## Appendix A. Instantaneous spreading of positive-energy Klein–Gordon states

### A.1 Conventions and statement

We set $\hbar=c=1$ until numbers are given. Space is three-dimensional, the mass $m$ is positive, and the Fourier transform is

$$\hat\psi(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf x}\,\psi(\mathbf x)\,d^3x,\qquad \psi(\mathbf x)=\int e^{i\mathbf k\cdot\mathbf x}\,\hat\psi(\mathbf k)\,\frac{d^3k}{(2\pi)^3}.$$

Each Fourier component of a solution of the free Klein–Gordon equation $(\partial_t^2-\nabla^2+m^2)\psi=0$ is a combination of $e^{-it\omega}$ and $e^{+it\omega}$. A positive-energy state is one in which the second term is absent:

$$\hat\psi_t(\mathbf k)=e^{-it\omega}\,\hat\psi_0(\mathbf k),\qquad \omega=\sqrt{\mathbf k^2+m^2}. \tag{A1}$$

A function of $\omega$ applied to a function of position means multiplication in momentum space. Since $|e^{-it\omega}|=1$, the $L^2$ norm is conserved. We set $\|\psi_t\|=1$ and take $|\psi_t|^2$ as the probability density of position (the Newton–Wigner convention).

The initial state is assumed to vanish for $|\mathbf x|>R$. A signal that leaves this ball at no more than the speed of light stays within $|\mathbf x|\le R+|t|$. We call the region $|\mathbf x|>R+|t|$ the *exterior*. Decay at large distance is measured by the weighted norms

$$N_a(t)=\int e^{2a|\mathbf x|}\,|\psi_t(\mathbf x)|^2\,d^3x,\qquad a\ge 0.$$

**Theorem (Hegerfeldt's theorem for the free particle).** For every normalised $\psi_0$ of compact support and every $t\neq0$,

$$N_a(t)<\infty\quad\text{for } a<m,\qquad N_a(t)=\infty\quad\text{for } a>m. \tag{A2}$$

A state of compact support has finite $N_a$ for all $a$. The support of $\psi_t$ is therefore not compact, and the exterior carries a positive probability however small $|t|$ is. Moreover, no bound $|\psi_t|\le \text{const}\times e^{-a|\mathbf x|}$ with $a>m$ holds at large distance, because it would make $N_b$ finite for $m<b<a$. In this sense the tails decay no faster than $e^{-mr}$, where $r=|\mathbf x|$: the theorem fixes the exponential rate and leaves a power of $r$ open.

Two preliminary facts serve both derivations. First, $\omega$ is real and even in $\mathbf k$, so $\psi_{-t}$ is the complex conjugate of the state that evolves from $\psi_0^*$ in time $t$. It suffices to treat $t>0$. Second, if $N_a(t)$ is finite, the Cauchy–Schwarz inequality gives, for $0\le b<a$,

$$\int e^{b|\mathbf x|}\,|\psi_t|\,d^3x\le N_a(t)^{1/2}\left(\int e^{-2(a-b)|\mathbf x|}\,d^3x\right)^{1/2}<\infty. \tag{A3}$$

### A.2 First route: analyticity in momentum space

**Restriction to a complex line.** At a complex wave vector $\mathbf k+i\boldsymbol\eta$, the Fourier integral of $\psi$ is the ordinary transform of $e^{\boldsymbol\eta\cdot\mathbf x}\psi$. Since $\psi_0$ has compact support, the integral for $\hat\psi_0$ converges for all $\boldsymbol\eta$ and may be differentiated under the integral sign, so $\hat\psi_0$ is entire. It is continuous and not identically zero, so it is nonzero at some real $\mathbf k\ne0$. Let $\mathbf n$ be the unit vector along that $\mathbf k$, and define

$$f(\zeta)=\hat\psi_0(\zeta\mathbf n),\qquad g(\zeta)=\hat\psi_t(\zeta\mathbf n).$$

The function $f$ is entire and not identically zero. Suppose now that $N_a(t)<\infty$ for some $a>m$. By (A3), $g$ is then holomorphic in the strip $|\operatorname{Im}\zeta|<a$, which contains the point $\zeta=im$.

**Isolating the square root.** On this line $\omega^2=\zeta^2+m^2$. The two functions

$$C(\zeta)=\cos t\omega=\sum_{j=0}^\infty\frac{(-1)^jt^{2j}}{(2j)!}(\zeta^2+m^2)^j,$$

$$S(\zeta)=\frac{\sin t\omega}{\omega}=\sum_{j=0}^\infty\frac{(-1)^jt^{2j+1}}{(2j+1)!}(\zeta^2+m^2)^j$$

are entire, and $e^{-it\omega}=C-i\omega S$. The function $h=i(g-Cf)$ is thus holomorphic in the strip, and by (A1) it equals $\omega Sf$ for real $\zeta$. Squaring removes the root:

$$h(\zeta)^2=(\zeta^2+m^2)\,S(\zeta)^2f(\zeta)^2. \tag{A4}$$

Both sides are holomorphic in the strip and agree on the real axis. By the identity theorem they agree throughout the strip.

**Counting zeros.** At $\zeta=im$ the factor $\zeta^2+m^2$ has a simple zero, while $S(im)=t\ne0$. The function $f$ has there a zero of some finite order $\nu\ge0$, where $\nu=0$ means $f(im)\ne0$. The right side of (A4) therefore has a zero of the odd order $2\nu+1$. The left side is the square of a holomorphic function, and its zeros have even order. This contradiction proves $N_a(t)=\infty$ for every $a>m$.

**Finiteness below the threshold.** For $|\boldsymbol\eta|<m$ the quantity

$$\omega^2=\mathbf k^2+m^2-\boldsymbol\eta^2+2i\,\mathbf k\cdot\boldsymbol\eta$$

has a positive real part, so its principal square root is holomorphic in this tube. Write $\omega=\omega_1+i\omega_2$ with real $\omega_1$ and $\omega_2$. Then

$$\omega_1^2-\omega_2^2=\mathbf k^2+m^2-\boldsymbol\eta^2,\qquad \omega_1\omega_2=\mathbf k\cdot\boldsymbol\eta.$$

If $\omega_2^2$ exceeded $\boldsymbol\eta^2$, the first relation would give $\omega_1^2>\mathbf k^2+m^2$. The product $\omega_1^2\omega_2^2$ would then exceed $\mathbf k^2\boldsymbol\eta^2$, which the second relation forbids. Hence, for any $\boldsymbol\eta$ and either sign of the root,

$$|\operatorname{Im}\omega|\le|\boldsymbol\eta|. \tag{A5}$$

It follows that $|e^{-it\omega}|\le e^{t|\boldsymbol\eta|}$. The support of $\psi_0$ gives $\|e^{\boldsymbol\eta\cdot\mathbf x}\psi_0\|\le e^{R|\boldsymbol\eta|}$. By Plancherel's theorem, $\hat\psi_t$ is thus a holomorphic function in the tube whose $L^2$ norms at fixed $\boldsymbol\eta$ are bounded. The Paley–Wiener theorem for tubes states that such a function is, at each $\boldsymbol\eta$, the transform of $e^{\boldsymbol\eta\cdot\mathbf x}\psi_t$. Therefore

$$\|e^{\boldsymbol\eta\cdot\mathbf x}\psi_t\|\le e^{(R+t)|\boldsymbol\eta|},\qquad|\boldsymbol\eta|<m. \tag{A6}$$

Given $a<m$, choose $a'$ with $a<a'<m$. Because the unit sphere is compact, there are finitely many unit vectors $\mathbf n_j$ such that each $\mathbf x$ obeys $a'\,\mathbf n_j\cdot\mathbf x\ge a|\mathbf x|$ for at least one $j$. Then $N_a(t)\le\sum_j\|e^{a'\mathbf n_j\cdot\mathbf x}\psi_t\|^2$, which is finite by (A6). This completes the first proof of (A2).

**The part that spreads.** The multiplier $\cos t\omega$ is entire in $\mathbf k$, and by (A5) its modulus is at most $e^{t|\boldsymbol\eta|}$. The function $\cos(t\omega)\psi_0$ therefore obeys the bound (A6) for all $\boldsymbol\eta$. Letting $|\boldsymbol\eta|\to\infty$ along any unit vector $\mathbf n$ shows that it vanishes in the half-space $\mathbf n\cdot\mathbf x>R+t$, and these half-spaces cover the exterior. In the exterior, then,

$$\psi_t=-i\sin(t\omega)\,\psi_0. \tag{A7}$$

### A.3 Second route: the kernel in position space

**The kernel at imaginary time.** The modified Bessel function has the representation

$$K_j(\xi)=\frac12\int_{-\infty}^{\infty}e^{-\xi\cosh v}\cosh jv\,dv,\qquad \xi>0.$$

For positive $s$ and $\mu$, the substitution $u=(s/2\mu)e^{v}$ turns it into

$$\int_0^\infty u^{-j-1}\,e^{-s^2/4u-\mu^2u}\,du=2\left(\frac{2\mu}{s}\right)^{j}K_j(\mu s). \tag{A8}$$

Take $j=1/2$, $s=\tau>0$ and $\mu=\omega$. With $K_{1/2}(\xi)=\sqrt{\pi/2\xi}\,e^{-\xi}$ this gives

$$e^{-\tau\omega}=\frac{\tau}{2\sqrt\pi}\int_0^\infty u^{-3/2}\,e^{-\tau^2/4u}\,e^{-u(\mathbf k^2+m^2)}\,du.$$

The inverse Fourier transform of the Gaussian $e^{-u\mathbf k^2}$ is $(4\pi u)^{-3/2}e^{-r^2/4u}$. The operator $e^{-\tau\omega}$ is therefore convolution with

$$G_\tau(r)=\frac{\tau}{16\pi^2}\int_0^\infty u^{-3}\,e^{-s^2/4u-m^2u}\,du=\frac{m^2\tau\,K_2(ms)}{2\pi^2s^2},\qquad s^2=r^2+\tau^2, \tag{A9}$$

where the last step is (A8) with $j=2$.

**Continuation to real time.** The Fourier integral of $e^{-\tau\omega}$ is holomorphic in $\tau$ for $\operatorname{Re}\tau>0$. In this half-plane $r^2+\tau^2$ is neither zero nor negative real, so the right side of (A9), with the principal root $s$, is holomorphic too. Equation (A9) thus holds in the whole half-plane.

Put $\tau=\varepsilon+it$ and let $\varepsilon\to0^+$. By dominated convergence in momentum space, $e^{-\tau\omega}\psi_0$ tends to $\psi_t$ in $L^2$. If $\mathbf x$ lies in a compact subset of the exterior and $|\mathbf y|\le R$, the distance $|\mathbf x-\mathbf y|$ stays in a compact interval above $t$, where the kernel converges uniformly. The two limits agree almost everywhere, so in the exterior

$$\psi_t(\mathbf x)=\int G_{it}(|\mathbf x-\mathbf y|)\,\psi_0(\mathbf y)\,d^3y,\qquad G_{it}(r)=\frac{i\,m^2t\,K_2(m\sigma)}{2\pi^2\sigma^2}, \tag{A10}$$

with $\sigma=\sqrt{r^2-t^2}$. Since $K_2$ is positive for positive argument, the kernel is nonzero at every spacelike separation.

**The far field.** For large argument, $K_j(\xi)=\sqrt{\pi/2\xi}\,e^{-\xi}\,[1+O(1/\xi)]$. At fixed $t$ we have $\sigma=r+O(1/r)$. For $\mathbf x=r\mathbf n$ we also have $|\mathbf x-\mathbf y|=r-\mathbf n\cdot\mathbf y+O(1/r)$, uniformly in $\mathbf n$ and in $|\mathbf y|\le R$. Inserting these in (A10) gives

$$\psi_t(r\mathbf n)=it\left(\frac{m}{2\pi}\right)^{3/2}\frac{e^{-mr}}{r^{5/2}}\,\bigl[M(\mathbf n)+O(1/r)\bigr],\qquad M(\mathbf n)=\int e^{m\,\mathbf n\cdot\mathbf y}\,\psi_0(\mathbf y)\,d^3y. \tag{A11}$$

The radial integrand of $N_a$ is thus bounded at large $r$ by a constant times $r^{-3}e^{-2(m-a)r}$. Hence $N_a(t)$ is finite for $a<m$, and for $a=m$ as well.

If $M$ is nonzero in some direction, it is nonzero on a patch of directions by continuity, and (A11) gives $N_a(t)=\infty$ for $a>m$. However, $M$ can vanish identically: for $\psi_0=(m^2-\nabla^2)\chi$ with smooth, compactly supported $\chi$, two integrations by parts give $M=0$. A general state therefore needs a further step.

**Integration over planes.** Fix a unit vector $\mathbf n$, and let $\varphi_t(z)$ be the integral of $\psi_t$ over the plane $\mathbf n\cdot\mathbf x=z$, with $z>R+t$. A source point $\mathbf y$ lies at the distance $D=z-\mathbf n\cdot\mathbf y>t$ from this plane. With $\rho$ the radial coordinate in the plane, $\sigma^2=\rho^2+D^2-t^2$ and $\rho\,d\rho=\sigma\,d\sigma$. The recurrence $\frac{d}{d\sigma}[K_1(m\sigma)/\sigma]=-mK_2(m\sigma)/\sigma$ then gives

$$\int_0^\infty G_{it}\;2\pi\rho\,d\rho=\frac{i\,mt\,K_1(m\sigma_0)}{\pi\sigma_0},\qquad\sigma_0=\sqrt{D^2-t^2}.$$

To write this as a superposition of decaying exponentials, define $q=\sqrt{\kappa^2-m^2}$ for $\kappa\ge m$. Substitute $\kappa=m\cosh v$, $D=\sigma_0\cosh\theta$ and $t=\sigma_0\sinh\theta$, and join the two exponentials of $\sinh tq$ into one integral over all real $v$:

$$\int_m^\infty e^{-\kappa D}\sinh tq\;d\kappa=\frac m2\int_{-\infty}^\infty e^{-m\sigma_0\cosh(v-\theta)}\sinh v\,dv=\frac{mt\,K_1(m\sigma_0)}{\sigma_0}.$$

The last step shifts $v$ by $\theta$ and drops the odd part of the integrand. For $z>R+t$ all the integrals converge absolutely, so their order may be exchanged:

$$\varphi_t(z)=\frac i\pi\int_m^\infty e^{-\kappa z}\,\sinh(tq)\,L(\kappa)\,d\kappa,\qquad L(\kappa)=\int e^{\kappa\,\mathbf n\cdot\mathbf y}\,\psi_0(\mathbf y)\,d^3y. \tag{A12}$$

**The tail cannot cancel.** The function $L$ is an everywhere convergent power series in $\kappa$, whose coefficients are the moments $\int(\mathbf n\cdot\mathbf y)^j\psi_0\,d^3y$ divided by $j!$. If these vanished for all $\mathbf n$ and $j$, then $\psi_0$ would be orthogonal to every polynomial on the ball. By the Weierstrass approximation theorem it would be zero. We can therefore choose $\mathbf n$ so that $L$ is not identically zero.

Near $\kappa=m$ we then have $L=\lambda(\kappa-m)^\nu[1+O(\kappa-m)]$, with $\lambda\neq0$ and a finite integer $\nu\ge0$. In the same limit, $\sinh tq=t\sqrt{2m(\kappa-m)}\,[1+O(\kappa-m)]$. For all $\kappa\ge m$, the product $|L|\sinh tq$ is bounded by a constant times $e^{\kappa(R+t)}$. These are the conditions of Watson's lemma, which gives

$$\varphi_t(z)\sim\frac{i\,t\,\lambda\sqrt{2m}}{\pi}\;\Gamma\!\left(\nu+\tfrac32\right)\frac{e^{-mz}}{z^{\nu+3/2}},\qquad z\to\infty. \tag{A13}$$

The coefficient is nonzero for every $t>0$. Consequently $\int_{R+t}^\infty e^{bz}|\varphi_t|\,dz$ diverges for every $b>m$. This integral is at most $\int e^{b|\mathbf x|}|\psi_t|\,d^3x$, which by (A3) would be finite if $N_a(t)$ were finite for some $a>b$. Hence $N_a(t)=\infty$ for every $a>m$, and the second proof of (A2) is complete.

### A.4 An electron released from a box one Compton length wide

We describe the electron by a single scalar amplitude with the electron mass, leaving out spin. The unit of length is the reduced Compton wavelength $\ell=\hbar/mc$, equal to 0.386 pm. The unit of time $\ell/c$ is 1.29 × 10⁻²¹ s. The initial state is the lowest Dirichlet mode of the Laplacian in a sphere of diameter $\ell$, so that $R=\ell/2$:

$$\psi_0=\frac{\sin k_0r}{\sqrt{2\pi R}\;r}\quad(r<R),\qquad\psi_0=0\quad(r\ge R),\qquad k_0=\frac\pi R.$$

From $t=0$ on it evolves freely by (A1). The angular average of $e^{\kappa\mathbf n\cdot\mathbf y}$ at radius $r$ is $\sinh(\kappa r)/\kappa r$, and the radial integral gives

$$L(\kappa)=\frac{4\pi k_0}{\sqrt{2\pi R}}\;\frac{\sinh\kappa R}{\kappa\,(\kappa^2+k_0^2)}.$$

Thus $\nu=0$ and $M=L(m)$, with $M/\ell^{3/2}$ equal to 0.573.

The state stays spherically symmetric, so $\varphi_t(z)=2\pi\int_z^\infty r\,\psi_t\,dr$ and $r\psi_t(r)=-\varphi_t'(r)/2\pi$. Define $U$ by $\sqrt{4\pi}\,r\psi_t=iU$, and let $r_0=R+t$ be the radius of the light front. Differentiating (A12) gives, for $r>r_0$,

$$U(r)=\int_m^\infty w(\kappa)\,e^{-\kappa(r-r_0)}\,d\kappa,\qquad w(\kappa)=\frac{2\sqrt2}{R^{3/2}}\;\frac{e^{-\kappa r_0}\sinh tq\,\sinh\kappa R}{\kappa^2+k_0^2}. \tag{A14}$$

The weight $w$ is positive for $\kappa>m$, so the radial probability density $U^2$ is positive at every exterior point. The amplitude $\psi_t$ is purely imaginary there, as (A7) requires for a real initial state. By (A11), $U$ approaches

$$U_\infty(r)=\sqrt{4\pi}\;t\left(\frac m{2\pi}\right)^{3/2}M\,\frac{e^{-mr}}{r^{3/2}}.$$

The local decay rate $\bar\kappa=-U'/U$ is the mean of $\kappa$ with the positive weight $w\,e^{-\kappa(r-r_0)}$, so it exceeds $m$. Its derivative with respect to $r$ is minus the variance of $\kappa$, so it decreases outward. Watson's lemma, applied to $U$ and $U'$, gives the limit $\bar\kappa\to m$, that is, $\ell\bar\kappa\to1$.

The radial probability density $\ell\,U^2$ from (A14) is plotted with its far-field form $\ell\,U_\infty^2$ for $R=\ell/2$ at $ct/\ell$ = 0.1 and 1, outward from the later light front at $r/\ell$ = 1.5. At both times the density is positive throughout this part of the exterior. It lies above the far-field form and falls more steeply at first, then slowly approaches the law $e^{-2mr}/r^3$.

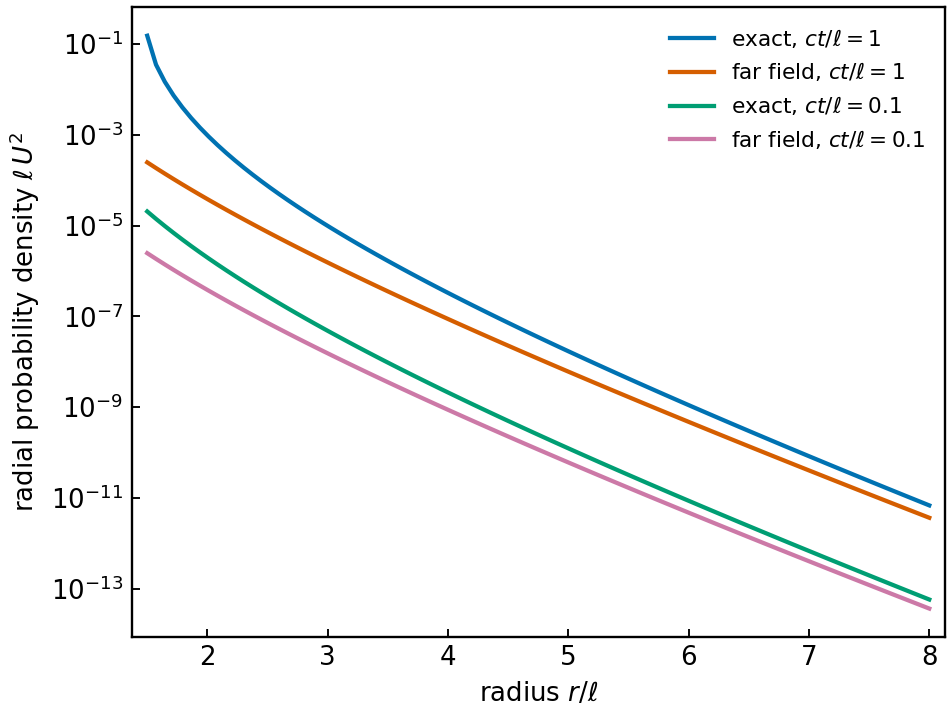

The table evaluates (A14) at $ct/\ell$ = 1, when the light front stands at $r_0/\ell$ = 1.5.

| $r/\ell$ | $\ell\,U^2$ | $U/U_\infty$ | $\ell\bar\kappa$ |
|---|---|---|---|
| 2 | 9.70 × 10⁻⁴ | 5.04 | 3.04 |
| 3 | 9.80 × 10⁻⁶ | 2.53 | 1.88 |
| 5 | 1.70 × 10⁻⁸ | 1.68 | 1.41 |
| 10 | 5.65 × 10⁻¹⁴ | 1.28 | 1.18 |
| 20 | 1.13 × 10⁻²³ | 1.13 | 1.08 |

The probability of finding the electron beyond the light front is

$$P=\int_{r_0}^\infty U^2\,dr=\int_m^\infty\!\!\int_m^\infty\frac{w(\kappa)\,w(\kappa')}{\kappa+\kappa'}\,d\kappa\,d\kappa'.$$

The inequality $\kappa+\kappa'\ge2\sqrt{\kappa\kappa'}$ bounds $P$ from above. The Cauchy–Schwarz inequality, applied to $U$ and the normalised function $\sqrt{2k_0}\,e^{-k_0(r-r_0)}$ on $r>r_0$, bounds it from below:

$$2k_0\left(\int_m^\infty\frac{w\,d\kappa}{\kappa+k_0}\right)^2\le P\le\left(\int_m^\infty\frac{w\,d\kappa}{\sqrt{2\kappa}}\right)^2. \tag{A15}$$

The lower bound is positive for every $t>0$. At $ct/\ell$ = 1, the probability $P$ lies between 0.00831 and 0.0100. At the earlier time $ct/\ell$ = 0.1, it lies between 0.00397 and 0.00477.

### A.5 What each route assumes

**Shared premises.** Both routes assume the free evolution (A1) with $m>0$, a nonzero square-integrable initial state of compact support, and $t\ne0$. Neither assumes that $\psi_0$ is smooth or that $t$ is small. The reading of $|\psi_t|^2$ as a position density enters when (A2) is turned into a statement about probability; (A2) itself is a property of the function $\psi_t$.

The restriction to positive energy cannot be dropped. The function $\cos(t\omega)\psi_0$ solves the same Klein–Gordon equation with the same initial value and contains both signs of the frequency with equal weight. Section A.2 showed that it vanishes in the exterior.

**The first route** uses the identity theorem for the divergence of $N_a$, and the Plancherel and Paley–Wiener theorems for its finiteness. The divergence rests on two properties of the dispersion law: $\omega^2$ is entire, and along a complex line it has a simple zero at $\zeta=im$. The premise $m>0$ makes this zero simple, and the premise $t\ne0$ keeps $S(im)$ from vanishing. No formula for the kernel is needed.

In the counting of zeros, compact support serves to make $f$ holomorphic in the strip $|\operatorname{Im}\zeta|<a$. By (A3), the weaker premise $N_a(0)<\infty$ does the same. Since the origin of time is arbitrary, this route proves a stronger statement: for $a>m$, no nonzero positive-energy state has finite $N_a$ at two different instants.

**The second route** uses the full form of $\omega$, through the Gaussian representation that leads to (A9). It also uses continuation in the time variable, the large-argument form of the Bessel functions, the Weierstrass theorem and Watson's lemma. Compact support enters at three points. It keeps every source point at spacelike separation from the exterior in (A10), it makes the expansion (A11) uniform, and it gives $L$ the convergent moment series and the growth bound used for (A13). The formulas for the evolved state hold in the exterior, and the asymptotic forms hold at fixed $t$. The amplitude, the phase and the power of distance that accompany the exponential are given by (A11) for $\psi_t$ in every direction with $M(\mathbf n)\ne0$, and by (A13) for the plane integral $\varphi_t$ in every direction for which $L$ is not identically zero.

**The link between them.** For the same direction $\mathbf n$, the definitions give $L(\kappa)=f(i\kappa)$, so the integer $\nu$ is the same in both routes. The zero of odd order $2\nu+1$ in (A4) is the square of the threshold behaviour $(\kappa-m)^{\nu+1/2}$ of the integrand in (A12). In the first route it prevents $\hat\psi_t$ from being holomorphic in any strip that contains $\zeta=im$. In the second it produces the tail $z^{-\nu-3/2}e^{-mz}$.